# Spreading length and peak temperature of a thin cooled spreader

## Result

A wide thin plate has thickness $t$ and conductivity $k$. One face receives the uniform flux $q$ over a disc of radius $a$ and is adiabatic elsewhere. The other face is cooled with coefficient $h$. With $\theta=T-T_\infty$ the rise above the air temperature, the peak lies at the disc centre:

$$
\theta_0=\frac{q}{h}\left[1-\frac{a}{L}\,K_1\!\left(\frac{a}{L}\right)\right],\qquad L=\sqrt{\frac{kt}{h}} .
$$

$L$ is the spreading length. Below, $x=a/L$, and $I_n$, $K_n$ are the modified Bessel functions.

## Plate equation

In the steady state with constant $k$, heat conduction in the solid reads

$$
k\left(\nabla_\parallel^2 T+\partial_z^2T\right)=0 .
$$

Let $z=0$ be the cooled face and $z=t$ the heated face:

$$
k\,\partial_zT\big|_{0}=h\,\theta(r,0),\qquad k\,\partial_zT\big|_{t}=q\,\chi(r),
$$

where $\chi=1$ for $r<a$ and $\chi=0$ for $r>a$. Integrate over $z$, with $\bar\theta$ the thickness average:

$$
kt\,\nabla_\parallel^2\bar\theta-h\,\theta(r,0)+q\,\chi=0 .
$$

The thin-plate premise sets $\theta(r,0)=\bar\theta=\theta(r)$. Division by $h$ gives

$$
L^2\nabla_\parallel^2\theta-\theta+\frac{q}{h}\chi=0. \qquad\text{(P)}
$$

"Wide" means that the plate is unbounded in its plane and that $\theta\to0$ far from the disc.

## Route 1: two regions and matching

**Solutions by region.** Put $y=r/L$. For an axisymmetric field, (P) becomes

$$
\theta''+\frac{1}{y}\theta'-\theta=-\frac{q}{h}\chi .
$$

The homogeneous solutions are $I_0(y)$ and $K_0(y)$.

- Inside, $y<x$: a particular solution is $q/h$. $K_0$ diverges at $y=0$ and is dropped.
- Outside, $y>x$: $I_0$ grows without bound and is dropped.

$$
\theta_{\rm in}=\frac{q}{h}+A\,I_0(y),\qquad \theta_{\rm out}=B\,K_0(y).
$$

**Matching.** Temperature is continuous at $y=x$. Integrating (P) over a ring of vanishing width around $r=a$ leaves no jump in slope, because $q$ is finite. With $I_0'=I_1$ and $K_0'=-K_1$,

$$
\frac{q}{h}+A\,I_0(x)=B\,K_0(x),\qquad A\,I_1(x)=-B\,K_1(x).
$$

Eliminate $B=-A\,I_1/K_1$:

$$
\frac{q}{h}K_1(x)=-A\left[I_0(x)K_1(x)+I_1(x)K_0(x)\right].
$$

**The bracket.** Both $I_0$ and $K_0$ satisfy $(xf')'=xf$. Hence

$$
\frac{d}{dx}\left[x\,(I_0'K_0-I_0K_0')\right]=xI_0K_0-I_0\,xK_0=0 .
$$

So $x(I_1K_0+I_0K_1)$ is constant. As $x\to0$, $I_0\to1$, $xK_1\to1$ and $xI_1K_0\to0$. The constant is 1, and the bracket equals $1/x$.

**Coefficients.**

$$
A=-\frac{q}{h}\,xK_1(x),\qquad B=\frac{q}{h}\,xI_1(x).
$$

The full field is

$$
\theta_{\rm in}=\frac{q}{h}\left[1-xK_1(x)\,I_0(r/L)\right],\qquad
\theta_{\rm out}=\frac{q}{h}\,xI_1(x)\,K_0(r/L).
$$

**Peak.** $I_0$ increases with its argument and enters with a minus sign. $K_0$ decreases. The continuous field therefore falls with $r$ everywhere, and its maximum is at $r=0$. Since $I_0(0)=1$,

$$
\theta_0=\frac{q}{h}\left[1-xK_1(x)\right].
$$

## Route 2: a sum of decaying heat pulses

This route uses neither regions nor matching. It builds the steady state from the past history of the source.

**Time-dependent plate.** Let $s$ be time and $c$ the heat capacity per volume. With the thin-plate premise,

$$
ct\,\partial_s\theta=kt\,\nabla_\parallel^2\theta-h\theta+q\chi .
$$

Define $D=k/c$ and $\tau=ct/h$. Then $D\tau=kt/h=L^2$.

**One pulse.** After a pulse the source term is absent. Write $\theta=e^{-s/\tau}\varphi$. The cooling term cancels:

$$
\partial_s\varphi=D\nabla_\parallel^2\varphi .
$$

In the unbounded plane a unit point pulse spreads as

$$
G(r,s)=\frac{1}{4\pi Ds}\,e^{-r^2/4Ds}.
$$

During $ds$ the source deposits $q\,ds$ per area, which raises the disc by $q\,ds/(ct)$. At age $s$ this pulse contributes at the centre

$$
d\theta_0=\frac{q\,ds}{ct}\,e^{-s/\tau}\int_0^a G(r,s)\,2\pi r\,dr
=\frac{q\,ds}{ct}\,e^{-s/\tau}\left(1-e^{-a^2/4Ds}\right).
$$

**All pulses.** Let the plate start at air temperature and the source run for a time $S$. By linearity the pulses of ages $0$ to $S$ add. At any point the heating rate at time $S$ is $(q/ct)\,e^{-S/\tau}F$, where $F$ is the integral of $G$ over the disc, seen from that point. Since $0\le F\le1$, the rate tends to zero, and the part still missing from the final field is at most $(q/h)e^{-S/\tau}$. The limit $S\to\infty$ is thus the steady state.

With $u=s/\tau$, $q\tau/(ct)=q/h$ and $a^2/(4D\tau)=x^2/4$,

$$
\theta_0=\frac{q}{h}\int_0^\infty e^{-u}\left(1-e^{-x^2/4u}\right)du
=\frac{q}{h}\left[1-J(x)\right],\qquad J(x)=\int_0^\infty e^{-u-x^2/4u}\,du .
$$

The heat capacity has cancelled.

**The integral.** Substitute $u=\tfrac{x}{2}e^{v}$. Then $u+x^2/4u=x\cosh v$ and $du=\tfrac{x}{2}e^{v}dv$:

$$
J(x)=\frac{x}{2}\int_{-\infty}^{\infty}e^{v}e^{-x\cosh v}\,dv
=x\int_0^\infty\cosh v\;e^{-x\cosh v}\,dv .
$$

The odd part of $e^v$ has dropped out. The last integral is the standard representation of $K_1(x)$, so $J=xK_1(x)$ and

$$
\theta_0=\frac{q}{h}\left[1-xK_1(x)\right].
$$

## What each route assumes

**Both routes**

- Temperature is uniform through the thickness.
- $k$, $t$ and $h$ are constant over the plate and independent of temperature.
- The air temperature $T_\infty$ is uniform.
- The plate is unbounded in its plane, and $q$ is uniform over the disc.

**Route 1**

- The field is steady and axisymmetric from the outset.
- It is finite at the centre and vanishes at infinity.
- Temperature and radial heat flow are continuous at $r=a$.
- No heat capacity and no initial state enter.

**Route 2**

- The heat capacity $c$ is a positive constant. Its value does not affect the result.
- The plate starts at air temperature, and the source then stays constant.
- Pulses superpose, which requires a linear equation.
- Each pulse spreads by the Gaussian of the unbounded plane, which requires the same $D$ and $\tau$ everywhere.
- The steady state is derived as a limit in time.

## Where the heat leaves

Integrate $h\theta_{\rm out}$ over $r>a$, using $\int_x^\infty yK_0(y)\,dy=xK_1(x)$, and divide by the power $P=\pi a^2q$:

$$
f_{\rm out}=\frac{2\pi L^2q\,xI_1(x)\,xK_1(x)}{\pi a^2q}=2I_1(x)K_1(x).
$$

The rest leaves beneath the disc, so the mean rise over the disc is

$$
\bar\theta_{\rm disc}=\frac{q}{h}\left[1-2I_1(x)K_1(x)\right].
$$

| $a/L$ | $h\theta_0/q$ | $h\bar\theta_{\rm disc}/q$ | $f_{\rm out}$ |
|---|---|---|---|
| 0.1 | 0.0146 | 0.0134 | 0.987 |
| 0.3 | 0.0832 | 0.0728 | 0.927 |
| 1 | 0.398 | 0.320 | 0.680 |
| 3 | 0.880 | 0.682 | 0.318 |

## Limits

**Large source, $x\to\infty$.** $xK_1(x)\to0$, so $\theta_0\to q/h$. The centre then loses its heat straight through the plate.

**Small source, $x\to0$.** The expansion

$$
K_1(x)=\frac1x+\frac x2\left[\ln\frac x2+\gamma-\frac12\right]+O(x^3\ln x),
$$

with $\gamma$ Euler's constant, gives to leading order

$$
\theta_0\simeq\frac{P}{2\pi kt}\,\Lambda,\qquad \Lambda=\ln\frac{2L}{a}+\frac12-\gamma .
$$

At fixed power and radius, $h$ enters this form through the logarithm alone.

The full centre rise follows the straight line of the small-source form at small $a/L$, then bends away above it as $a$ approaches $L$; the line eventually turns negative, while the full result stays positive. Plotted against $a/L$ on a logarithmic axis is $\theta_0$ in units of $P/(2\pi kt)$, with $P$, $k$ and $t$ held fixed. The vertical line marks the worked case below, $a/L=$ 0.112, where the two curves nearly coincide.

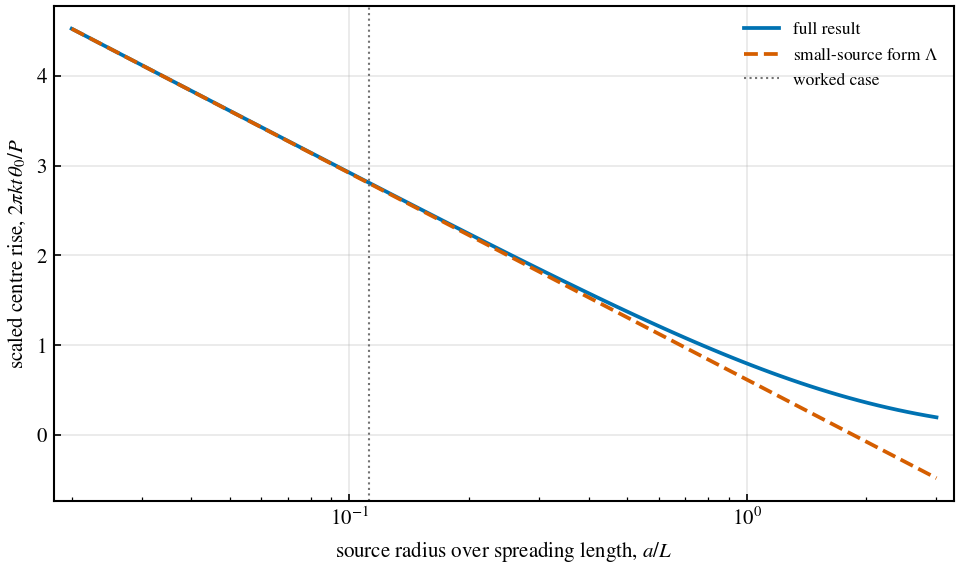

## Worked case: model metal plate under forced air

The plate has an assumed conductivity of 200 W/(m K) and an assumed cooling coefficient of 50 W/(m² K). Its thickness is 2 mm. The source has radius 10 mm and flux 5 W/cm².

- Power: $P=$ 15.7 W.
- Spreading length: $L=$ 89.4 mm, so $a/L=$ 0.112.
- Rise without lateral conduction: $q/h=$ 1000 K.
- Centre rise: $\theta_0=$ 17.6 K.
- Mean rise over the disc: 16.0 K.
- Share of the heat leaving outside the disc: $f_{\rm out}=$ 0.984.
- Small-source form: $\Lambda=$ 2.81 and $\theta_0\simeq$ 17.5 K.

These are results of the model with its assumed $k$ and $h$.

## Problems

**1. More air or more metal?** For the worked case, compare doubling $h$ with doubling $t$ at fixed $P$ and $a$.

*Solution.* Doubling $h$ divides $L$ by $\sqrt2$ and lowers $\Lambda$ by $\tfrac12\ln2$. In the small-source form the centre rise drops by

$$
\Delta_h=\frac{P}{4\pi kt}\ln2 .
$$

Doubling $t$ halves the prefactor and raises $\Lambda$ by $\tfrac12\ln2$. The drop is

$$
\Delta_t=\frac{P}{2\pi kt}\Lambda-\frac{P}{4\pi kt}\left(\Lambda+\tfrac12\ln2\right)
=\frac{P}{4\pi kt}\left(\Lambda-\tfrac12\ln2\right).
$$

Thickening wins when $\Lambda>\tfrac32\ln2=$ 1.04. The worked case meets this condition. The full Bessel formula gives 15.4 K for doubled $h$ and 9.86 K for doubled $t$.

**2. A finite plate.** The plate is a disc of radius $b>a$ with an adiabatic rim, and the source is at its centre. Find the centre rise.

*Solution.* Add $C\,I_0(r/L)$ to the unbounded-plate field. This term solves the homogeneous equation and is smooth at $r=a$, so the matching stays intact. Zero slope at $r=b$ requires

$$
C\,I_1(b/L)=\frac{q}{h}\,xI_1(x)\,K_1(b/L).
$$

At the centre the added term equals $C$:

$$
\theta_0^{(b)}=\frac{q}{h}\left[1-xK_1(x)+xI_1(x)\frac{K_1(b/L)}{I_1(b/L)}\right].
$$

For $b=$ 200 mm and the other data of the worked case, the rim adds 0.326 K, and the centre rise becomes 17.9 K. As $b\to a$ the last two terms cancel and $\theta_0^{(b)}\to q/h$.

**3. A square source.** Replace the disc by a square of side $2w$ with the same $q$. Find the centre rise, and compare it with the disc of equal area.

*Solution.* Use Route 2. The Gaussian factorises in the two Cartesian directions, so its integral over the square is $\operatorname{erf}^2\!\big(w/\sqrt{4Ds}\big)$. Hence

$$
\theta_0^{\square}=\frac{q}{h}\int_0^\infty e^{-u}\,\operatorname{erf}^2\!\left(\frac{w}{2L\sqrt u}\right)du .
$$

Equal area means $w=\tfrac{\sqrt\pi}{2}a$. For the worked case $\theta_0^{\square}=$ 17.5 K, below the disc's 17.6 K. The sign follows from the pulse picture: $G$ decreases with $r$, so moving the square's corners into the parts of the disc that it leaves uncovered raises the integral at every age.